Maxwell–Wagner charging of a two-layer nitride buffer in a backgating test

Two leaky layers in series, with thicknesses d₁ and d₂, absolute permittivities ε₁ and ε₂ and conductivities σ₁ and σ₂, store a charge at their interface after a voltage step V. Under the premises of comment 2, the charge per unit area grows with time t as 1 − exp(−t/τ) toward a final value Q∞, where

|Q∞| = |V| |ε₂σ₁ − ε₁σ₂|/(σ₁d₂ + σ₂d₁),

τ = (ε₁d₂ + ε₂d₁)/(σ₁d₂ + σ₂d₁).

1. On "voltage step": which way is positive?

The buffer lies between a two-dimensional electron gas above and a conducting substrate below. The coordinate z points downward. The electron gas is at z = 0, layer 1 fills 0 < z < d₁, and layer 2 fills d₁ < z < d₁ + d₂. In the backgating test the electron gas is grounded, the substrate is stepped from zero to the potential V at t = 0, and the sheet density n of the electron gas is followed in time.

Fields and current densities are z components, counted positive downward. With φ the electrostatic potential, E = −∂φ/∂z, so the integral of E through the buffer is the potential of the top minus that of the bottom. Call the applied drop u(t). For the step, u = 0 before t = 0 and u = U afterwards, where

U = −V.

A negative substrate potential therefore means a positive U and an applied field that points toward the substrate. The equations are in SI form, q > 0 is the elementary charge, and sheet charges, capacitances and conductances are taken per unit area.

2. On "leaky layers": what is assumed?

(i) The structure is laterally uniform, and no current is fed sideways into the layers or their interface.

(ii) The field is quasi-static: at each instant it derives from a potential.

(iii) Each layer has a uniform, constant permittivity εᵢ > 0, equal to ε₀ times its dielectric constant along z. Spontaneous and piezoelectric polarisation form a fixed distribution P(z) that does not respond to the bias.

(iv) Before the step the structure is at rest and carries no current. A change E of the field from its rest value drives the conduction current density σᵢE, with σᵢ > 0 uniform and constant in each layer.

(v) The interface has no thickness. It can hold a sheet charge, and it adds no voltage drop of its own.

(vi) The electron gas and the substrate are equipotential electrodes that supply or accept current without an added voltage drop. The field above the electron gas does not change.

(vii) The temperature is uniform and stays constant during a transient.

These premises are the range of validity of what follows. Premise (vi) needs n > 0, which comment 13 turns into a limit on U.

3. On "charge": where has the polarisation gone?

The full displacement is the permittivity times the full field, plus P. By Gauss's law its z derivative is the density of all charge other than polarisation charge. Write this law once at time t and once for the state of rest, and subtract. P cancels by premise (iii), and so does every charge that is the same in both states. What remains is

∂(εE)/∂z = ρ,

where E and ρ are the changes of field and charge density. From here on E, φ, ρ and the interface charge Q all denote changes from rest. Q counts mobile and trapped charge alike, since Gauss's law makes no distinction between them. The fixed polarisation charge belongs to the state of rest, which enters below through the rest density n₀ of the electron gas.

4. On "at their interface": why not inside the layers?

Inside layer i, conservation of charge gives ∂ρ/∂t = −∂(σᵢE)/∂z. Both σᵢ and εᵢ are uniform there, so they can be taken out of the derivatives, and Gauss's law gives ∂E/∂z = ρ/εᵢ. Hence

∂ρ/∂t = −ρ/τᵢ, with τᵢ = εᵢ/σᵢ. (1)

This defines the dielectric relaxation times τ₁ and τ₂. The applied voltage does not appear in (1), so the equation holds before, during and after the step. Its solution is the starting value of ρ times a decaying exponential, and the starting value is zero. Thus ρ stays zero inside both layers, and the field in each is independent of z. The unknowns are reduced to three functions of time: the fields E₁ and E₂, and the sheet charge Q on the plane z = d₁ where ε and σ jump.

5. Three unknowns need three equations.

The voltage drops across the layers add up to the applied drop, because the interface and the electrodes contribute none:

d₁E₁ + d₂E₂ = u. (2)

Enclose unit area of the interface in a flat box. The outward displacement flux is ε₂E₂ through the lower face and −ε₁E₁ through the upper face, so Gauss's law gives

ε₂E₂ − ε₁E₁ = Q. (3)

The conduction current σ₁E₁ enters the same box from above, σ₂E₂ leaves it below, and nothing crosses its sides by premise (i). Conservation of charge gives

dQ/dt = σ₁E₁ − σ₂E₂. (4)

An uncharged interface requires ε₁E₁ = ε₂E₂, and a steady state requires σ₁E₁ = σ₂E₂. For nonzero fields, dividing the first condition by the second gives τ₁ = τ₂. If the two relaxation times differ, a steady state under bias must therefore have a charged interface.

6. Eliminating the fields.

Introduce three abbreviations:

A = ε₁d₂ + ε₂d₁, B = σ₁d₂ + σ₂d₁, Δ = ε₂σ₁ − ε₁σ₂. (5)

A and B are positive, while Δ can have either sign. Multiply (2) by ε₂ and subtract d₂ times (3), which removes E₂. Then multiply (2) by ε₁ and add d₁ times (3), which removes E₁. The results are

E₁ = (ε₂u − d₂Q)/A, E₂ = (ε₁u + d₁Q)/A. (6)

Each field is the sum of a part imposed by the electrodes and a part produced by the interface charge. For positive Q the second part points away from the interface on both sides. Insert (6) into (4):

dQ/dt = [(ε₂σ₁ − ε₁σ₂)u − (σ₁d₂ + σ₂d₁)Q]/A.

With τ = A/B this reads

dQ/dt + Q/τ = (Δ/A)u. (7)

Equation (7) is linear and of first order. The two layers give a single time constant because, at a prescribed voltage, (6) fixes both fields once Q is known.

7. What does "just after the step" mean?

Multiply (7) by exp(t/τ). The left side becomes the time derivative of Q exp(t/τ). Integration from the state of rest at t = 0 gives, for any bounded voltage history,

Q(t) = (Δ/A) ∫₀ᵗ u(s) exp[−(t − s)/τ] ds. (8)

Let the voltage rise from zero to U within a time tᵣ, with |u| ≤ |U| on the way. The exponential in (8) does not exceed 1, so |Q(tᵣ)| ≤ |ΔU|tᵣ/A. A step is defined as the limit tᵣ → 0 of the quasi-static equations, and in this limit the bound vanishes. Hence Q(0⁺) = 0, and (6) gives

E₁(0⁺) = ε₂U/A, E₂(0⁺) = ε₁U/A. (9)

The conductivities are absent from (9): the voltage first divides according to the capacitances of the layers. The same bound, applied to any short interval, shows that Q is continuous at every finite jump of the voltage.

8. The result, with its sign.

For u = U the integral in (8) equals Uτ[1 − exp(−t/τ)]. Since τ/A = 1/B,

Q(t) = Q∞[1 − exp(−t/τ)], (10)

Q∞ = UΔ/B = −V(ε₂σ₁ − ε₁σ₂)/(σ₁d₂ + σ₂d₁),

τ = A/B = (ε₁d₂ + ε₂d₁)/(σ₁d₂ + σ₂d₁). (11)

The absolute value of Q∞ is the size stated at the outset. The charge is proportional to the step, and the time constant is independent of it. Multiplying both conductivities by a common factor multiplies Δ and B by that factor. This leaves Q∞ unchanged and divides τ by the factor. A buffer that leaks less in both layers, in the same proportion, thus stores the same final charge and takes longer to store it.

9. Where do the fields end up?

Put Q = UΔ/B into (6). The numerators contain the combinations ε₂B − d₂Δ and ε₁B + d₁Δ. On expanding them with (5), two terms cancel in each, leaving σ₂A and σ₁A respectively. Therefore

E₁(∞) = σ₂U/B, E₂(∞) = σ₁U/B. (12)

The permittivities are absent from (12): the voltage finally divides according to the resistances of the layers. Because (6) is linear in Q, both fields pass from (9) to (12) with the exponential of (10):

Eᵢ(t) = Eᵢ(∞) + [Eᵢ(0⁺) − Eᵢ(∞)] exp(−t/τ). (13)

Each field is monotonic in time, so its extreme values are those at the two ends of the transient.

10. What decides the sign?

By (12), both layers finally carry the same conduction current density, J∞ = σ₁σ₂U/B. The final displacement in layer i is then εᵢJ∞/σᵢ = τᵢJ∞, and (3) becomes

Q∞ = J∞(τ₂ − τ₁). (14)

The sign is set by the order of the two relaxation times together with the direction of the current. For a negative substrate potential J∞ is positive. The interface then charges positively if the upper layer relaxes faster, τ₁ < τ₂, and negatively if the lower layer does. For τ₁ = τ₂ it stays uncharged although a current flows. Reversing V reverses the charge in every case.

11. Why do layers in series give a sum of capacitances?

Define the capacitances Cᵢ = εᵢ/dᵢ and conductances Gᵢ = σᵢ/dᵢ. Dividing A, B and Δ by d₁d₂ gives C₁ + C₂, G₁ + G₂ and C₂G₁ − C₁G₂. Thus

τ = (C₁ + C₂)/(G₁ + G₂), Q∞ = U(C₂G₁ − C₁G₂)/(G₁ + G₂). (15)

The sums follow from the potential of the interface, which by (6) is

φ(d₁) = −d₁E₁ = (Q − C₂u)/(C₁ + C₂).

With both electrodes held at fixed potentials, an added charge raises φ(d₁) by that charge divided by C₁ + C₂. The rise drives extra current away from the interface through both layers, with total conductance G₁ + G₂. For the stored charge the two layers are therefore in parallel.

Two weights, each between 0 and 1, shorten the remaining formulas:

w = G₁/(G₁ + G₂) = σ₁d₂/B, κ = C₁/(C₁ + C₂) = ε₁d₂/A.

Using Cᵢ = Gᵢτᵢ in the first part of (15), and the two definitions in the second, gives

τ = wτ₁ + (1 − w)τ₂, (16)

Q∞ = [wC₂ − (1 − w)C₁]U = (C₁ + C₂)(w − κ)U. (17)

By (16), τ lies between the relaxation times of the layers. By (17), for U > 0 the charge is confined to −C₁U < Q∞ < C₂U, whatever the conductivities. The upper bound is approached for σ₂ → 0, when layer 2 finally holds the whole voltage. The lower bound is approached for σ₁ → 0, when layer 1 does.

12. Which layer gains field?

Divide (12) by (9) and use τ = A/B:

E₁(∞)/E₁(0⁺) = τ/τ₂, E₂(∞)/E₂(0⁺) = τ/τ₁. (18)

For τ₁ < τ₂, equation (16) makes the first ratio smaller than 1 and the second larger than 1. For τ₂ < τ₁ the roles are exchanged. The field therefore grows in size in the layer with the longer relaxation time and falls in the other.

13. What does the electron gas register?

Apply Gauss's law to a flat box around z = 0. The field above does not change, by premise (vi), so the charge of the electron gas changes by ε₁E₁. Electrons carry the charge −q, so the density change δn = n − n₀ obeys −qδn = ε₁E₁. With (6),

qδn = −Cₛu + κQ, Cₛ = ε₁ε₂/A = C₁C₂/(C₁ + C₂). (19)

The first term is the immediate response through the series capacitance Cₛ. The second is the delayed response to the interface charge, and positive Q adds electrons. The charge of the substrate changes by −ε₂E₂ = −Cₛu − (1 − κ)Q, so the changes on the two electrodes and the interface sum to zero. The electron gas compensates the fraction κ of the stored charge, and the substrate compensates the rest.

For the step, (10) and (19) give

qδn(t) = −CₛU + κQ∞[1 − exp(−t/τ)]. (20)

With U > 0 the density drops at once. It then recovers in part if Q∞ > 0, and falls further if Q∞ < 0. It stays below n₀ while the bias is held, because E₁ is positive at both ends of the monotonic transient (13). The electron gas survives throughout if

qn₀ > ε₁U max(ε₂/A, σ₂/B), (21)

which is the limit on U required by premise (vi). If the mobility is also taken as constant, the sheet conductance of the channel divided by its rest value equals n/n₀.

14. Reading the transient backward.

Let the thicknesses and permittivities be known. Subtracting the initial value of (20) from its final value gives the stored charge:

Q∞ = q[δn(∞) − δn(0⁺)]/κ.

The slow change of the sheet density thus has to be divided by κ before it is read as a number of stored charges. The ratio r = δn(∞)/δn(0⁺) equals the first ratio in (18), so τ₂ = τ/r. Together with B = A/τ this yields both conductivities:

σ₂ = ε₂r/τ, σ₁ = (A/τ − σ₂d₁)/d₂. (22)

For r = 1 there is no transient from which τ could be read. A flat response then establishes τ₁ = τ₂ and leaves the size of the leakage undetermined.

15. Does the terminal current count the stored charge?

Differentiate (3) with respect to time and use (4). After rearrangement,

σ₁E₁ + ε₁dE₁/dt = σ₂E₂ + ε₂dE₂/dt = J.

The sum J of conduction and displacement current is the same in both layers. It is also the current density that the external circuit supplies to the top electrode, since that electrode loses σ₁E₁ to the buffer while its charge changes at the rate ε₁dE₁/dt.

For t > 0, equations (6) and (10) give E₁ = E₁(∞) + (d₂Q∞/A) exp(−t/τ). In J the exponential part of E₁ is multiplied by σ₁ − ε₁/τ = (σ₁A − ε₁B)/A = d₁Δ/A. Hence

J(t) = J∞ + [d₁d₂Δ²U/(A²B)] exp(−t/τ). (23)

The excess over J∞ contains Δ², so it has the sign of U whichever sign the stored charge has. Its integral over t > 0, which leaves out the charge CₛU delivered at the step itself, is its initial value times τ:

Qₓ = d₁d₂Δ²U/(AB²) = (w − κ)Q∞. (24)

The last form uses w − κ = d₂(σ₁A − ε₁B)/(AB) = d₁d₂Δ/(AB). Because |w − κ| < 1, the integrated excess current is smaller in size than any nonzero stored charge.

16. What happens when the bias is removed?

Return the substrate to zero after a holding time tₕ. Q is continuous at the jump, by comment 7, and (7) with u = 0 gives for t > tₕ

Q(t) = Q∞[1 − exp(−tₕ/τ)] exp[−(t − tₕ)/τ], qδn = κQ. (25)

By (6) the fields are now −d₂Q/A and d₁Q/A. They point in opposite directions, and the charge drains through both layers. A positive stored charge leaves the density above n₀, and a negative one leaves it below. Charging and discharging share the same τ. A time constant that differs between the two, or that depends on V, is therefore incompatible with the premises of comment 2.

17. Which energy does an Arrhenius plot of τ give?

Add the premise that σᵢ is proportional to exp(−βWᵢ), where β = 1/(kT), k is Boltzmann's constant, T is the temperature and Wᵢ is an activation energy of conduction. Take the prefactors, activation energies, permittivities and thicknesses as independent of T. Then A is constant, and dB/dβ = −(σ₁d₂W₁ + σ₂d₁W₂). Differentiating ln τ = ln A − ln B gives the apparent activation energy

W = d(ln τ)/dβ = wW₁ + (1 − w)W₂. (26)

It is the mean of the two conduction energies, weighted by the conductances. The weight itself changes as dw/dβ = −w(1 − w)(W₁ − W₂), so

d²(ln τ)/dβ² = −w(1 − w)(W₁ − W₂)².

The plot of ln τ against β is straight for W₁ = W₂ and concave otherwise. No capture or emission rate of a trap appears in the premises. An exponential, thermally activated backgating transient therefore does not by itself establish emission from a trap level at the energy W.

18. Numerical illustration: carbon-doped GaN on an AlGaN strain-relief stack.

The substrate is stepped to V = −400 V at T = 300 K, so U = 400 V. Layer 1 models the carbon-doped GaN, with its c axis along z. It is given the static dielectric constant of GaN parallel to c, 10.4 (compiled value, Ioffe Institute), on the assumption that the doping leaves this value unchanged. Layer 2 models the strain-relief stack as one uniform medium. The remaining parameters are assumed:

Layer 1: d₁ = 2 µm, σ₁ = 10⁻¹³ S/cm, W₁ = 0.9 eV.
Layer 2: d₂ = 3 µm, σ₂ = 10⁻¹⁴ S/cm, W₂ = 0.6 eV, ε₂/ε₀ = 9.
Electron gas: n₀ = 10¹³ cm⁻².

The conductivities are those at the stated temperature, and all results below belong to this model.

The relaxation times are τ₁ = 9.21 s and τ₂ = 79.7 s. The upper layer relaxes faster, so by (14) the interface charges positively. Equation (11) gives

Q∞ = 8.81 × 10⁻⁷ C/cm², τ = 13.6 s.

The charge corresponds to 5.50 × 10¹² elementary charges per cm², below the bound C₂U/q = 6.63 × 10¹² cm⁻² from (17). The weights are w = 0.9375 and κ = 0.634. Equations (6), (10) and (19) give the course of the transient:

At t = 0⁺: E₁ = 0.732 MV/cm, E₂ = 0.846 MV/cm, n/n₀ = 0.579.
At t = τ: E₁ = 0.348 MV/cm, E₂ = 1.10 MV/cm, n/n₀ = 0.800.
For t → ∞: E₁ = 0.125 MV/cm, E₂ = 1.25 MV/cm, n/n₀ = 0.928.

The density is lowest just after the step and is positive there, so condition (21) is met. The potential of the interface moves from −146 V to −25 V, and the field in the strain-relief stack grows by the factor τ/τ₁ = 1.48.

By (23), the terminal current density starts at 3.21 × 10⁻⁸ A/cm² and settles at J∞ = 1.25 × 10⁻⁸ A/cm². Its integrated excess is Qₓ = 2.67 × 10⁻⁷ C/cm², the fraction 0.303 of the stored charge. By (26), the time constant has an apparent activation energy of 0.881 eV at this temperature.

The step removes 4.21 × 10¹² electrons per cm² from the channel, and the interface charge brings back κQ∞/q = 3.49 × 10¹² per cm². If the substrate is returned to zero once the charging is complete, (25) puts the density at 1.35 times n₀, from which it relaxes to n₀ with the same time constant of 13.6 s.

How does the sign of the stored charge show in the channel while the bias is held? The plot gives n/n₀ from (20) after the step to V = −400 V for three values of σ₂, with all other parameters as above: 10⁻¹⁴ S/cm (τ₁ < τ₂, the example), 8.65 × 10⁻¹⁴ S/cm (τ₁ = τ₂) and 2 × 10⁻¹³ S/cm (τ₁ > τ₂). All three curves start at 0.579, because the first drop does not depend on the conductivities; the density then recovers in part if the interface charges positively, stays flat if it remains uncharged, and falls further if it charges negatively.

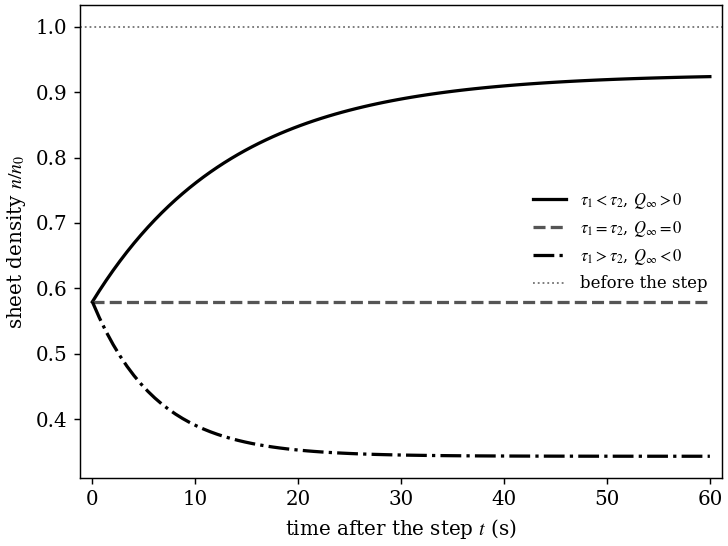

